# Appendix: The lossless second harmonic in the continuous class B/J family

The continuous class B/J family holds output power and drain efficiency fixed while the fundamental and second-harmonic reactances vary together. One premise behind this is that the second-harmonic load is purely reactive. This appendix locates that premise in the derivation, gives the second-harmonic load a resistance, and evaluates the correction for a model of a CMOS silicon-on-insulator amplifier covering 24 to 30 GHz.

## Conventions and premises

Let $\theta=\omega t$ be the phase of the carrier. The current into the drain is a half-sine of peak $I_p$,

$$i(\theta)=I_p\max(\cos\theta,0),$$

and it keeps this form as long as the drain voltage satisfies $v\ge 0$. The knee voltage is thus set to zero. The supply feed has no dc resistance, so the mean drain voltage is $V_{dc}$.

A component at harmonic $n$ is written $\mathrm{Re}(X_n e^{jn\theta})$, so that $\cos n\theta$ has phasor $1$ and $\sin n\theta$ has phasor $-j$. Since $i$ flows into the drain, the load impedance is $Z_n=-V_n/I_n$. It is the total impedance seen by the current source, with the output capacitance of the transistor counted as part of the load network. Loads at the third and higher harmonics are short circuits.

The Fourier components of the current that matter are

$$I_0=\frac{I_p}{\pi},\qquad I_1=\frac{I_p}{2},\qquad I_2=\frac{2I_p}{3\pi}.$$

All three are real and positive. Define $R_{opt}=2V_{dc}/I_p$. Efficiency means the fundamental power delivered to $Z_1$ divided by the dc power $V_{dc}I_p/\pi$.

## Where the premise enters

With the higher harmonics shorted, the most general drain voltage is

$$\frac{v}{V_{dc}}=1-a\cos\theta-\beta\sin\theta+\frac b2\sin2\theta-\rho\cos2\theta .$$

The last two terms are set by the second-harmonic load. Their phasor is $V_2=-V_{dc}(\rho+jb/2)$, and division by $-I_2$ gives

$$Z_2=\frac{3\pi}{8}R_{opt}\,(2\rho+jb).$$

Because $I_2$ is real, the resistance of $Z_2$ produces the $\cos2\theta$ term and its reactance produces the $\sin2\theta$ term. A lossless second-harmonic load therefore means $\rho=0$. This is the step at which the premise enters.

The fundamental power is $\tfrac12(aV_{dc})(I_p/2)=aV_{dc}I_p/4$, so the efficiency is $\pi a/4$. For a given $Z_2$, the task is to make $a$ as large as $v\ge0$ permits. At $\theta=0$ the voltage is $V_{dc}(1-a-\rho)$, hence

$$a\le 1-\rho .$$

For $\rho=0$ the bound is $a=1$. The voltage then touches zero at $\theta=0$, which must be a minimum, so its slope there, $V_{dc}(b-\beta)$, has to vanish. This gives $\beta=b$ and

$$v=V_{dc}(1-\cos\theta)(1-b\sin\theta),$$

which is non-negative for $|b|\le1$. The loads are

$$Z_1=R_{opt}(1-jb),\qquad Z_2=j\,\frac{3\pi}{8}\,b\,R_{opt},$$

and the efficiency is $\pi/4$ for every $b$ in this range. This is the continuous class B/J family.

## The correction for a lossy second harmonic

Let the second-harmonic load have resistance $R_2\ge 0$. From the expression for $Z_2$,

$$\rho=\frac{4R_2}{3\pi R_{opt}} .$$

If the fundamental load were left at $R_{opt}(1-jb)$ with the same supply, the voltage at $\theta=0$ would be $-\rho V_{dc}$, which violates $v\ge0$. The fundamental amplitude has to make room for the second harmonic.

The slope argument applies as before. At the bound $a=1-\rho$ the voltage touches zero at $\theta=0$, so $\beta=b$. With the identity $\cos\theta-\cos2\theta=(1-\cos\theta)(1+2\cos\theta)$, the voltage factorises:

$$v=V_{dc}(1-\cos\theta)\,\bigl[\,1-b\sin\theta+\rho(1+2\cos\theta)\,\bigr].$$

The first factor is non-negative. The minimum of the bracket over $\theta$ is $1+\rho-\sqrt{b^2+4\rho^2}$, so $v\ge0$ requires

$$b^2\le(1+\rho)^2-4\rho^2=(1-\rho)(1+3\rho).$$

The right-hand side exceeds 1 by $\rho(2-3\rho)$. For $0\le\rho\le2/3$ the whole original range $|b|\le1$ is therefore still available, and the bound on $a$ is attained. The corrected result is

$$Z_1=R_{opt}(1-\rho-jb),\qquad \eta=\frac\pi4(1-\rho).$$

Within the stated premises this expression is linear in $\rho$ without truncation. At fixed supply and fixed peak current, the output power falls by the same factor $1-\rho$.

### Where the lost power goes

The second-harmonic resistance absorbs

$$P_2=\tfrac12 I_2^2R_2=\frac{\rho V_{dc}I_p}{3\pi},$$

whereas the fundamental power falls by $\rho V_{dc}I_p/4$. The ratio of the two is $4/(3\pi)$, or 0.424. The remainder heats the transistor, as the average of $vi$ over a period shows:

$$P_T=V_{dc}I_p\left[\frac1\pi-\frac14+\rho\left(\frac14-\frac1{3\pi}\right)\right].$$

The sum of $P_T$, $P_2$ and the fundamental power $(1-\rho)V_{dc}I_p/4$ is the dc power $V_{dc}I_p/\pi$. More than half of the lost output power thus appears in the transistor, although the added resistance lies in the load.

### Keeping the output power by raising the supply

The fundamental load can instead stay at its original value $R_{opt}(1-jb)$ if the supply is raised from $V_{dc}$ to $(1+\rho)V_{dc}$. Here $R_{opt}$ and $\rho$ keep their definitions in terms of the original $V_{dc}$. The voltage becomes

$$v=V_{dc}\left[(1-\cos\theta)(1-b\sin\theta)+2\rho\sin^2\theta\right],$$

which is non-negative for $|b|\le1$. The output power keeps its lossless value, while the dc power grows by the factor $1+\rho$. The efficiency is

$$\eta_s=\frac{\pi}{4}\,\frac{1}{1+\rho}=\frac\pi4\,(1-\rho+\rho^2-\dots),\qquad \rho<1.$$

Both adjustments have the same first-order correction, $-\pi\rho/4$.

## From resistance to quality factor and bandwidth

The value of $\rho$ depends on how the second-harmonic reactance is made. If it is a single inductor or capacitor with quality factor $Q=|X_2|/R_2$, then $R_2=3\pi|b|R_{opt}/(8Q)$ and

$$\rho=\frac{|b|}{2Q}.$$

A single element gives $b$ one sign. To let $b$ pass through zero inside the band, take as a model a series inductor $L$, capacitor $C$ and resistance $r$. This circuit represents the load network between $2f_1$ and $2f_2$, where $f_1$ and $f_2$ are the band edges, and $r$ is constant over that interval. The fundamental load is taken to follow the corrected $Z_1$ at each frequency.

For the band considered here, the second harmonics run from 48 to 60 GHz. They lie above the fundamental band and below the third harmonics, which start at 72 GHz. The three sets of load conditions therefore refer to separate frequency intervals.

Let the circuit resonate at $2f_0$ with $f_0=\sqrt{f_1f_2}$. At carrier frequency $f$ its reactance is

$$X_2=4\pi f_0L\left(\frac{f}{f_0}-\frac{f_0}{f}\right).$$

At $f_2$ the bracket equals $w=(f_2-f_1)/f_0$, and at $f_1$ it equals $-w$. If $b$ is to run from $-b_m$ to $b_m$ across the band, then

$$4\pi f_0L=\frac{3\pi}{8}\,\frac{b_mR_{opt}}{w}.$$

With the quality factor defined at resonance as $Q=4\pi f_0L/r$, and with $R_2=r$, the loss parameter becomes

$$\boxed{\;\rho=\frac{b_m}{2Qw}\;}$$

It is the same at every frequency in the band. In this model the efficiency is still independent of the momentary value of $b$, but its level is lowered by the range that $b$ has to cover. Compared with a single element of the same $Q$ at $|b|=b_m$, the correction is larger by $1/w$. The inductive reactance at resonance exceeds the net reactance at the band edge by this factor, and the resistance grows with it.

## Size of the correction from 24 to 30 GHz

The model amplifier has an assumed supply of 2 V, an assumed peak current of 200 mA, an assumed quality factor $Q$ of 20 and an assumed edge value $b_m$ of 1. These give $R_{opt}$ = 20 Ω. The band centre is $f_0$ = 26.8 GHz and the fractional bandwidth is $w$ = 0.224.

The second-harmonic circuit then needs $L$ = 0.312 nH and $C$ = 0.0281 pF, and its resistance is $r$ = 5.27 Ω. The loss parameter is

$\rho$ = 0.112.

The efficiency falls from 78.5 % to 69.8 %, a relative loss of 11.2 %. A single reactive element with the same $Q$ would give a relative loss of 2.50 % at the band edge.

The corrected loads, in ohms, are as follows.

| Carrier (GHz) | $b$ | Re $Z_1$ | Im $Z_1$ | Re $Z_2$ | Im $Z_2$ |
|---|---|---|---|---|---|
| 24 | −1 | 17.8 | 20 | 5.27 | −23.6 |
| 26.8 | 0 | 17.8 | 0 | 5.27 | 0 |
| 30 | 1 | 17.8 | −20 | 5.27 | 23.6 |

The power balance at fixed supply shows both parts of the loss.

| Power (mW) | Lossless $Z_2$ | Lossy $Z_2$ |
|---|---|---|
| From the supply | 127 | 127 |
| Fundamental, into $Z_1$ | 100 | 88.8 |
| Second harmonic, into $Z_2$ | 0 | 4.75 |
| Heat in the transistor | 27.3 | 33.8 |

With the original fundamental load and the original supply, the voltage at $\theta=0$ would have to reach −0.224 V. Raising the supply to 2.22 V removes this conflict and restores the output power of 100 mW, at an efficiency of 70.6 %.

The boxed formula also gives the condition for a prescribed loss. To limit the relative efficiency loss at fixed supply to 5 %, the model needs $Q$ of at least 44.7 when $b_m$ is 1. If $Q$ stays at 20, the edge value must instead be reduced to $b_m$ = 0.447. For this model amplifier, the lossless-harmonic premise thus sets a trade between the quality factor, the bandwidth and the part of the class B/J family that the band traverses.

The quality factor $Q$ is varied in the figure, which shows the drain efficiency for a band from 24 to 30 GHz with $b_m$ fixed at 1. Both curves for the series circuit rise towards the lossless value $\pi/4$ and approach each other as $Q$ grows, while a single element at the band edge stays much closer to that value throughout. The vertical line marks the $Q$ at which the relative loss at fixed supply is 5 %.

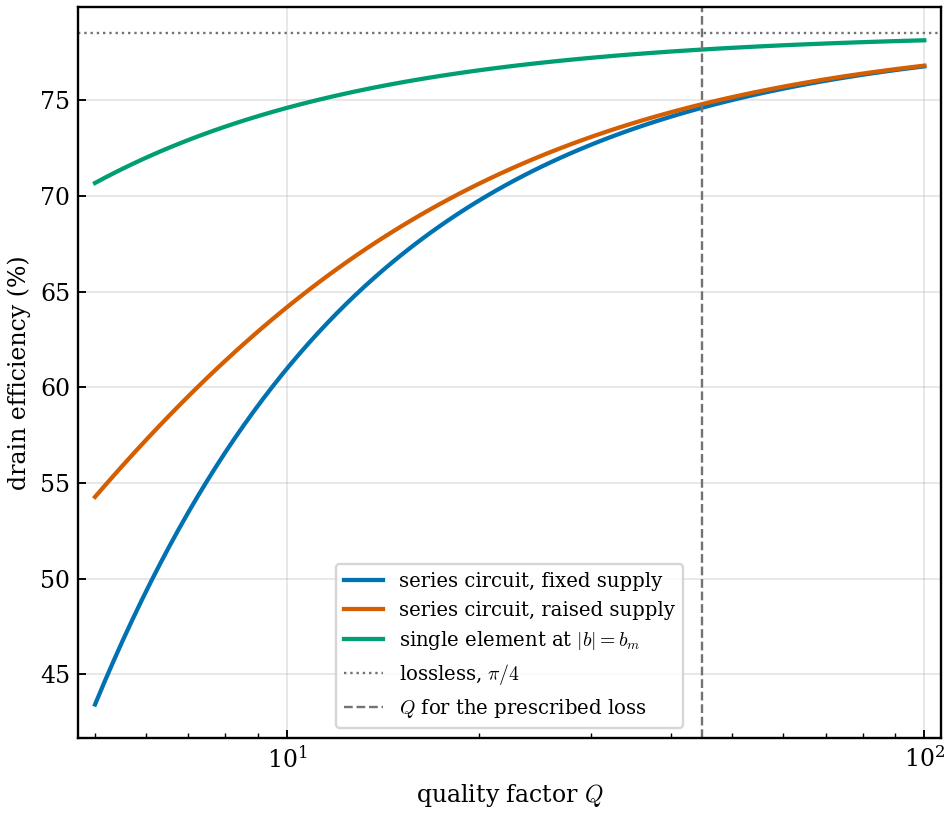

